# Sufficiency of the $N$-representability conditions in three dimensions

**1. At "a wavefunction": which ones are admitted.** Hartree atomic units are used, so lengths are in bohr and energies in hartree. The electrons move in all of $\mathbb R^3$, their number $N\ge1$ is an integer, and the treatment is nonrelativistic. The symbol $\|\cdot\|$ denotes the $L^2$ norm. The space $H^1$ consists of the square-integrable functions whose weak (distributional) first derivatives are square integrable.

A wavefunction $\Psi$ is called *admissible* if it is normalised to one, lies in $H^1$, and changes sign when the space and spin coordinates of two electrons are exchanged. Its density is

$$n(\mathbf r)=N\sum_{\text{spins}}\int|\Psi(\mathbf r,\mathbf r_2,\dots,\mathbf r_N)|^2\,d^3r_2\cdots d^3r_N ,$$

and its kinetic and repulsion energies are

$$T[\Psi]=\frac12\sum_{i=1}^N\|\nabla_i\Psi\|^2,\qquad V_{ee}[\Psi]=\Big\langle\Psi\Big|\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}\Big|\Psi\Big\rangle .$$

This form of $T$ contains first derivatives alone, so $\Psi\in H^1$ is the statement that $T$ is finite. A function $n$ is *$N$-representable* if it is the density of at least one admissible wavefunction. Functions that agree almost everywhere are identified.

**2. At "the three conditions": what is claimed.** The conditions are

$$n\ge0,\qquad \int n\,d^3r=N,\qquad u\equiv\sqrt n\in H^1(\mathbb R^3).\tag{1}$$

The second gives $\|u\|^2=N$. The third makes the von Weizsäcker energy finite:

$$T_W=\tfrac12\|\nabla u\|^2=T_x+T_y+T_z,\qquad T_x=\tfrac12\|\partial_xu\|^2,\tag{2}$$

with $T_y$ and $T_z$ defined in the same way. Choose any Cartesian axis as $x$ and define the planar density, the number of electrons per unit length along it:

$$\bar n(x)=\iint n(x,y,z)\,dy\,dz,\qquad \int\bar n\,dx=N .$$

The claim is that every $n$ obeying (1) is the density of an admissible Slater determinant $\Phi$, with all spins up, whose kinetic energy is

$$T[\Phi]=T_W+\frac{\pi^2}{6}\Big(1-\frac1{N^2}\Big)\int\bar n^3\,dx\;\le\;\Big[1+\frac{\pi^2}{3}(N^2-1)\Big]T_W ,\tag{3}$$

and whose repulsion energy is finite. The premises are those of comment 1 and the conditions (1). The density may vanish on whole regions, it may be unbounded, and it need not belong to the ground state of any potential.

**3. At "the conditions are necessary": where the square root comes from.** The first two conditions follow from the definition of the density. For the third, let $\Psi$ be admissible and put

$$\tau(\mathbf r)=\frac N2\sum_{\text{spins}}\int|\nabla_1\Psi|^2\,d^3r_2\cdots d^3r_N ,$$

with $\mathbf r_1=\mathbf r$. By antisymmetry every electron contributes equally to $T$, so $\int\tau\,d^3r=T[\Psi]$. Differentiating the density and applying the Cauchy–Schwarz inequality to the spin sum and the integral together gives

$$\nabla n=2N\,\mathrm{Re}\sum_{\text{spins}}\int\Psi^*\nabla_1\Psi\,d^3r_2\cdots d^3r_N,\qquad |\nabla n|^2\le8\,n\,\tau .$$

Division by $n$ is not allowed where $n$ vanishes. Take instead $u_\epsilon=\sqrt{n+\epsilon}-\sqrt\epsilon$ with $\epsilon>0$, for which the chain rule gives

$$|\nabla u_\epsilon|^2=\frac{|\nabla n|^2}{4(n+\epsilon)}\le2\tau .$$

Since $0\le u_\epsilon\le u$, dominated convergence gives $u_\epsilon\to u$ in $L^2$ as $\epsilon\to0$. The gradients are bounded in $L^2$, so a subsequence of them converges weakly, and its limit is the weak gradient of $u$. The norm of a weak limit does not exceed a common bound on the norms of the sequence. Hence $u\in H^1$ and

$$T_W\le T[\Psi].\tag{4}$$

The third condition is independent of the first two. A density that is constant inside a ball and zero outside can be normalised to $N$, but the gradient of its square root is a delta layer on the surface. No admissible wavefunction has this density.

**4. At "integrate over $y$ and $z$": what is gained.** The conditions (1) do not bound $n$. For example, $u\propto r^{-1/4}e^{-r/2}$ has $|\nabla u|^2\propto r^{-5/2}$ near the origin, which is integrable with the volume element $4\pi r^2dr$, while $n$ diverges there. The planar density, in contrast, is bounded, and the proof of sufficiency rests on this fact.

The weak derivative $\partial_xn=2u\,\partial_xu$ is a product of two square-integrable functions and is therefore integrable. By Fubini's theorem $\bar n$ has the weak derivative $\bar n'=2\iint u\,\partial_xu\,dy\,dz$, and the Cauchy–Schwarz inequality gives

$$\int|\bar n'|\,dx\le2\int|u\,\partial_xu|\,d^3r\le2\|u\|\,\|\partial_xu\|=2\sqrt{2NT_x}.$$

A function of one variable with an integrable weak derivative can be taken absolutely continuous, and it has limits at $\pm\infty$. Both limits are zero here, because $\bar n$ is itself integrable. The value at $x$ can thus be reached from either end, and adding the two expressions gives

$$2\bar n(x)=\int_{-\infty}^x\bar n'\,dx'-\int_x^\infty\bar n'\,dx'\le\int_{-\infty}^{\infty}|\bar n'|\,dx' .$$

So $\bar n$ is continuous, and for every $x$

$$\bar n(x)\le\sqrt{2NT_x}.\tag{5}$$

**5. At "choose the orbitals": one modulus, $N$ phases.** If each of $N$ orbitals has the modulus $\sqrt{n/N}$, their squared moduli add up to $n$ whatever their phases are. The phases are then free to secure orthogonality. Harriman's choice is

$$\varphi_k(\mathbf r)=\frac{u(\mathbf r)}{\sqrt N}\,e^{ikf(x)},\qquad f(x)=\frac{2\pi}N\int_{-\infty}^x\bar n(x')\,dx' ,\tag{6}$$

and we take the $N$ labels

$$k=-\frac{N-1}2,\;-\frac{N-3}2,\;\dots,\;\frac{N-1}2 .$$

Thus $f/2\pi$ is the fraction of the electrons lying to the left of the plane at $x$. By comment 4, $f$ is continuously differentiable, and its derivative $f'=2\pi\bar n/N$ is nonnegative and bounded. It rises from $f(-\infty)=0$ to $f(+\infty)=2\pi$.

For even $N$ the labels are half-integers. This does not make the orbitals two-valued: $x$ runs along a line whose ends are not identified, and $f$ is an ordinary real function on it. What the next step requires is that the *differences* of the labels be integers.

**6. At "the orbitals are orthonormal": no change of variable is needed.** The phase depends on $x$ alone, so the integrations over $y$ and $z$ in an overlap turn $n$ into $\bar n$. With $m=k-l$,

$$\langle\varphi_l|\varphi_k\rangle=\frac1N\int\bar n\,e^{imf}\,dx=\frac1{2\pi}\int f'\,e^{imf}\,dx .$$

For $m=0$ this equals $[f(+\infty)-f(-\infty)]/2\pi=1$. For $m\ne0$ the integrand is the derivative of $e^{imf}/(im)$, so

$$\langle\varphi_l|\varphi_k\rangle=\frac{e^{2\pi im}-1}{2\pi im}=0 ,$$

because $m$ is an integer. The argument uses the fundamental theorem of calculus and does not invert $f$. It therefore covers a density that vanishes on a whole slab $x_1<x<x_2$, for which $f'=2\pi\bar n/N$ is zero on that interval and $f$ has no inverse.

**7. At "the determinant has density $n$": it must also be admissible.** Give each orbital spin up and form

$$\Phi=\frac1{\sqrt{N!}}\det\big[\varphi_k(\mathbf r_j)\big]\;|\!\uparrow\cdots\uparrow\rangle .$$

The determinant is antisymmetric by construction. For orthonormal orbitals the Slater–Condon rules give $\|\Phi\|=1$ and express each one-electron quantity as a sum over the orbitals. In particular the density is $\sum_k|\varphi_k|^2=N\cdot n/N=n$.

It remains to show that $\Phi\in H^1$. The factor $e^{ikf}$ is bounded and has a bounded, continuous derivative, by (5). Multiplication by such a function maps $H^1$ into itself, and the product rule holds for the weak derivative. Each $\varphi_k$ is therefore in $H^1$, and so is $\Phi$, a finite sum of products of these orbitals. Hence $\Phi$ is admissible, and the conditions (1) are sufficient. The following comments determine what the construction costs in energy.

**8. At "the kinetic energy is": why there is no cross term.** With $\mathbf e_x$ the unit vector along $x$, the product rule gives

$$\nabla\varphi_k=\frac{e^{ikf}}{\sqrt N}\big(\nabla u+ikf'u\,\mathbf e_x\big).$$

Since $u$ and $f$ are real, the first term in the bracket is real and the second is imaginary. Their squared moduli add:

$$|\nabla\varphi_k|^2=\frac1N\big(|\nabla u|^2+k^2f'^2\,n\big).$$

Now sum over $k$, integrate and multiply by $\tfrac12$. The $N$ equal first terms give $T_W$. In the second terms the integrations over $y$ and $z$ supply one factor $\bar n$, and $f'^2=(2\pi/N)^2\bar n^2$ supplies two more:

$$T[\Phi]=T_W+\frac{2\pi^2}{N^3}\Big(\sum_kk^2\Big)\int\bar n^3\,dx .\tag{7}$$

Write $k=j-(N-1)/2$ with $j=0,\dots,N-1$. The mean of $j$ is $(N-1)/2$, so

$$\sum_kk^2=\sum_jj^2-\frac{N(N-1)^2}4=\frac{(N-1)N(2N-1)}6-\frac{N(N-1)^2}4=\frac{N(N^2-1)}{12}.$$

Inserting this in (7) produces the coefficient $\pi^2(N^2-1)/(6N^2)$, which is the equality in (3).

**9. At "labels symmetric about zero": what the choice does.** Adding a common real number $s$ to all labels changes neither the density nor the overlaps. Because $\sum_kk=0$, it changes the sum in (7) to

$$\sum_k(k+s)^2=\frac{N(N^2-1)}{12}+Ns^2 .$$

The symmetric labels therefore give the lowest kinetic energy among all such shifts. The labels $0,1,\dots,N-1$ correspond to $s=(N-1)/2$ and give a higher one for $N\ge2$.

The symmetric choice also makes the determinant real up to a constant factor. Each pair $\varphi_k,\varphi_{-k}$ with $k>0$ is related by a unitary transformation to

$$\sqrt{2n/N}\,\cos kf,\qquad\sqrt{2n/N}\,\sin kf ,$$

and the orbital $k=0$, present for odd $N$, is real already. A unitary transformation of the occupied orbitals multiplies a determinant by a number of modulus one. The theorem thus remains true if wavefunctions are required to be real.

**10. At "the extra term is finite": the bound.** Bound two of the three factors $\bar n$ by (5) and integrate the third:

$$\int\bar n^3\,dx\le(\max\bar n)^2\int\bar n\,dx\le2N^2T_x .$$

With the equality in (3) this gives

$$T[\Phi]\le T_W+\frac{\pi^2}3(N^2-1)\,T_x .\tag{8}$$

Since $T_x\le T_W$, the inequality in (3) follows for every choice of the axis.

The axis is still at our disposal. The three nonnegative terms of (2) add up to $T_W$, so the smallest is at most $T_W/3$. If the phase is built along that axis, (8) becomes

$$T[\Phi]\le\Big[1+\frac{\pi^2}9(N^2-1)\Big]T_W .\tag{9}$$

For $N=1$ the sole label is $k=0$, the orbital is $\sqrt n$, and (3) and (9) both reduce to $T=T_W$.

**11. At "the repulsion is finite too": no further condition is needed.** Let $w$ be real, smooth and of compact support, let $\mathbf a$ be any point, and put $\mathbf e=(\mathbf r-\mathbf a)/|\mathbf r-\mathbf a|$. Then $\nabla\cdot\mathbf e=2/|\mathbf r-\mathbf a|$. Integrate by parts outside a small sphere around $\mathbf a$. The surface term vanishes with the area of the sphere, which leaves

$$\int\frac{w^2}{|\mathbf r-\mathbf a|}\,d^3r=-\int w\,\mathbf e\cdot\nabla w\,d^3r\le\|w\|\,\|\nabla w\| .$$

Such functions are dense in $H^1$. Along a sequence that converges to $u$ in $H^1$ and almost everywhere, the right side converges, and Fatou's lemma carries the inequality over to $u$. The electrostatic potential of the density is therefore bounded at every point:

$$v_H(\mathbf a)=\int\frac{n(\mathbf r)}{|\mathbf r-\mathbf a|}\,d^3r\le\sqrt{2NT_W}.\tag{10}$$

The Hartree energy consequently obeys

$$U=\frac12\int n\,v_H\,d^3r\le\frac N2\sqrt{2NT_W}.$$

For a determinant of same-spin orbitals the Slater–Condon rules give

$$V_{ee}[\Phi]=U-\frac12\sum_{k,l}D_{kl},\qquad D_{kl}=\iint\frac{\rho_{kl}^*(\mathbf r)\,\rho_{kl}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' ,$$

where $\rho_{kl}=\varphi_l^*\varphi_k=(n/N)\,e^{i(k-l)f}$. Each of these integrals converges absolutely, because $|\rho_{kl}|=n/N$ and $U$ is finite. Each is nonnegative, because the Coulomb kernel has the positive Fourier transform $4\pi/q^2$. The $N$ diagonal ones are $D_{kk}=2U/N^2$. Keeping these and dropping the others can raise the result but cannot lower it, so

$$0\le V_{ee}[\Phi]\le\Big(1-\frac1N\Big)U\le(N-1)\sqrt{\frac{NT_W}2}.\tag{11}$$

**12. At "the constrained search is well defined": the conclusion.** The Levy–Lieb functional is

$$F_{LL}[n]=\inf_{\Psi\to n}\big(T[\Psi]+V_{ee}[\Psi]\big),$$

where the infimum runs over the admissible wavefunctions with density $n$ and is set to $+\infty$ if there are none. Let $F^\uparrow[n]$ be the same infimum restricted to states with all spins up. A restriction cannot lower an infimum, and $\Phi$ belongs to both sets. From below, (4) and $V_{ee}\ge0$ apply to every member of either set. For every $n$ obeying (1), therefore,

$$T_W\le F_{LL}[n]\le F^\uparrow[n]\le\Big[1+\frac{\pi^2}3(N^2-1)\Big]T_W+(N-1)\sqrt{\frac{NT_W}2}.\tag{12}$$

Together with comment 3, this shows that three statements are equivalent: $n$ obeys (1); $n$ is $N$-representable; $F_{LL}[n]$ is finite.

For a nucleus of charge $Z$ at the origin, $v=-Z/r$, the energy $\int vn\,d^3r$ is finite by (10). Group the admissible wavefunctions by their densities. By necessity each group is labelled by a density obeying (1), and by sufficiency each such density labels a nonempty group. The variational principle for the lowest energy then reads

$$E_0=\inf_n\Big\{F_{LL}[n]+\int vn\,d^3r\Big\},$$

with $n$ running over the explicit set (1).

**13. Illustration: two same-spin electrons in an exponential density.** Take $N=2$ and the model density

$$n(r)=\frac{2\zeta^3}\pi\,e^{-2\zeta r},$$

with an assumed exponent $\zeta>0$ whose value is chosen in comment 15. It is nonnegative and integrates to 2. Since $|\nabla u|=\zeta u$, it obeys (1), with $T_W=\zeta^2$ and, by spherical symmetry, $T_x=\zeta^2/3$.

In a plane of fixed $x$ the area element is $2\pi r\,dr$ with $r\ge|x|$. Hence

$$\bar n(x)=2\pi\int_{|x|}^\infty n\,r\,dr=\zeta\,(1+2\zeta|x|)\,e^{-2\zeta|x|}.$$

Its maximum is $\zeta$, below the bound $2\zeta/\sqrt3$ given by (5). One more integration yields the phase,

$$f(x)=\pi+\pi\,\mathrm{sgn}(x)\big[1-(1+\zeta|x|)\,e^{-2\zeta|x|}\big].$$

The labels are $k=\pm\tfrac12$, and up to a constant of modulus one the spatial part of the determinant is

$$\Phi(\mathbf r_1,\mathbf r_2)=\sqrt{\frac{n(r_1)\,n(r_2)}2}\;\sin\frac{f(x_1)-f(x_2)}2 .$$

With $t=2\zeta|x|$ the integral in (3) is

$$\int\bar n^3\,dx=\zeta^2\int_0^\infty(1+t)^3e^{-3t}\,dt=\zeta^2\Big(\frac13+\frac13+\frac29+\frac2{27}\Big)=\frac{26}{27}\,\zeta^2 .$$

Its coefficient for $N=2$ is $\pi^2/8$, so

$$T[\Phi]=\theta\,\zeta^2,\qquad\theta=1+\frac{13\pi^2}{108}.\tag{13}$$

The ratio $\theta=T[\Phi]/T_W$ equals 2.188 for every $\zeta$.

The shell theorem gives the potential of this density as

$$v_H(r)=\frac2r\big[1-(1+\zeta r)\,e^{-2\zeta r}\big].$$

Its value at the origin is $\int(n/r)\,d^3r=2\zeta$, for which (10) holds with equality. Integrating $\tfrac12nv_H$ gives $U=5\zeta/4$, so that $V_{ee}[\Phi]\le5\zeta/8$ by (11).

**14. The comparison system: triplet Li⁺.** Describe the ion by a fixed point nucleus of charge $Z$ = 3 and the Hamiltonian

$$H=\sum_{i=1}^2\Big(-\frac12\nabla_i^2-\frac Z{r_i}\Big)+\frac1{|\mathbf r_1-\mathbf r_2|}.$$

A state with both spins up is a component of a triplet, and $H$ does not act on spin. The infimum $E_T$ of the energy over such states is therefore the lowest triplet energy of this Hamiltonian.

For a lower bound, consider two noninteracting same-spin electrons in the potential $-Z'/r$, with any $Z'>0$. By the Pauli principle their lowest energy is the sum of the first two hydrogenic levels, $-Z'^2/2-Z'^2/8$. Every admissible same-spin pair, with density $n$, thus obeys

$$T[\Psi]-Z'\int\frac nr\,d^3r\ge-\frac58Z'^2 .\tag{14}$$

With $Z'=Z$ and $V_{ee}\ge0$ this gives $E_T\ge-5Z^2/8$.

For an upper bound, take the determinant of the hydrogenic $1s$ and $2s$ orbitals. Their radial functions, normalised by $\int P^2dr=1$, are

$$P_1=2Z^{3/2}\,r\,e^{-Zr},\qquad P_2=\frac{Z^{3/2}}{\sqrt8}\,r\,(2-Zr)\,e^{-Zr/2}.$$

This determinant has kinetic energy $5Z^2/8$ and $\int(n/r)\,d^3r=5Z/4$. Its repulsion is the direct integral $J$ minus the exchange integral $K$. For $s$ orbitals the shell theorem reduces them to

$$J=\int_0^\infty P_2^2\;\frac{1-(1+Zr)\,e^{-2Zr}}r\,dr=\frac{17}{81}Z,$$

$$K=2\int_0^\infty\frac{P_1P_2}r\Big(\int_0^rP_1P_2\,dr'\Big)dr=\frac{2Z}3\int_0^\infty t^4(2-t)\,e^{-3t}\,dt=\frac{16}{729}Z,$$

where now $t=Zr$. The variational principle then gives

$$-\frac58Z^2\le E_T\le-\frac58Z^2+\frac{137}{729}Z .\tag{15}$$

So $E_T$ lies between −5.625 and −5.061 hartree.

Inequality (14) also applies to the exponential density, where it reads $T\ge2\zeta Z'-5Z'^2/8$. The right side is largest at $Z'=8\zeta/5$. Every admissible same-spin pair with that density therefore has

$$T[\Psi]\ge\tfrac85\,\zeta^2 .\tag{16}$$

**15. The numbers.** Choose the assumed exponent as $\zeta=5Z/8$, which is 1.875 per bohr. The model density then has the same nuclear attraction energy as the $1s2s$ determinant, $-2Z\zeta=-5Z^2/4$, or −11.25 hartree. With this choice the bound (16) coincides with the kinetic energy of the $1s2s$ determinant.

| Kinetic energy or bound | Formula | Value (hartree) |
|---|---|---|
| Lower bound (4), any spins | $\zeta^2$ | 3.52 |
| Lower bound (16), same spins | $8\zeta^2/5$ | 5.625 |
| Harriman determinant (13) | $\theta\zeta^2$ | 7.69 |
| Upper bound (9) | $(1+\pi^2/3)\,\zeta^2$ | 15.08 |
| Upper bound (3) | $(1+\pi^2)\,\zeta^2$ | 38.21 |

The phases cost 4.18 hartree. By (16), the kinetic energy of $\Phi$ is at most 1.37 times the infimum over all same-spin pairs with this density.

The repulsion in $\Phi$ is at most 1.17 hartree. Hence $F^\uparrow[n]$ lies between 5.625 and 8.864 hartree, whereas the general upper bound in (12) is 40.1 hartree. The singlet with both electrons in the orbital $\sqrt{n/2}$ has the same density, with $T=T_W$ and $V_{ee}=U/2$. It gives $F_{LL}[n]\le$ 4.688 hartree, so for this density $F_{LL}$ is strictly smaller than $F^\uparrow$.

In the field of the lithium nucleus, the energy of the Harriman determinant is $\theta\zeta^2-2Z\zeta+V_{ee}[\Phi]$. At the chosen exponent it lies between −3.56 and −2.39 hartree. For any exponent, $V_{ee}\ge0$ and completion of the square give

$$\langle\Phi|H|\Phi\rangle\ge\theta\Big(\zeta-\frac Z\theta\Big)^2-\frac{Z^2}\theta\ge-\frac{Z^2}\theta ,$$

which is −4.113 hartree. The determinant thus reproduces the exponential density with finite energy for every $\zeta$, and by (15) that energy lies at least 0.948 hartree above the lowest triplet energy of the Li⁺ Hamiltonian.

As the exponent $\zeta$ is varied at fixed $Z$ = 3, the energy of the Harriman determinant stays between the two plotted parabolas, $\theta\zeta^2-2Z\zeta$ and $\theta\zeta^2-2Z\zeta+5\zeta/8$, which follow from $0\le V_{ee}[\Phi]\le5\zeta/8$. The lower one has its minimum at $\zeta=Z/\theta$, or 1.37 per bohr, to the left of the chosen exponent $5Z/8$. Even there it lies above both horizontal lines, which mark the bounds (15) on the triplet energy $E_T$.

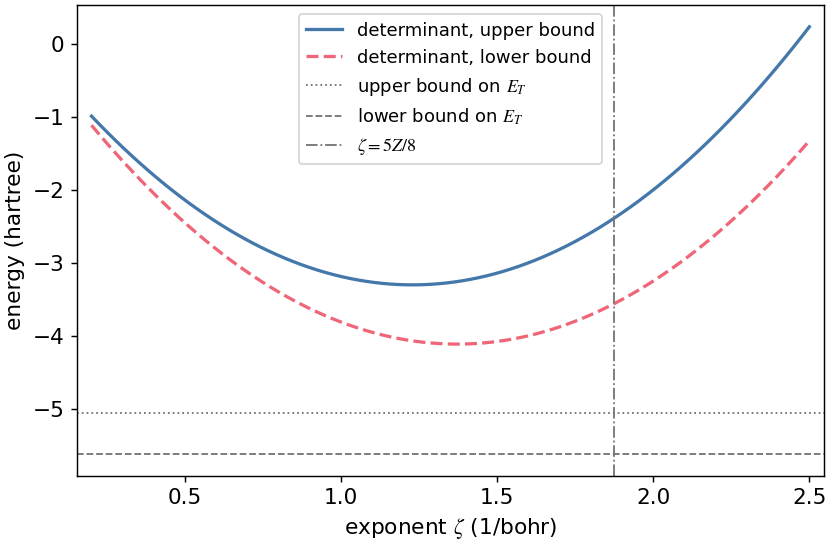

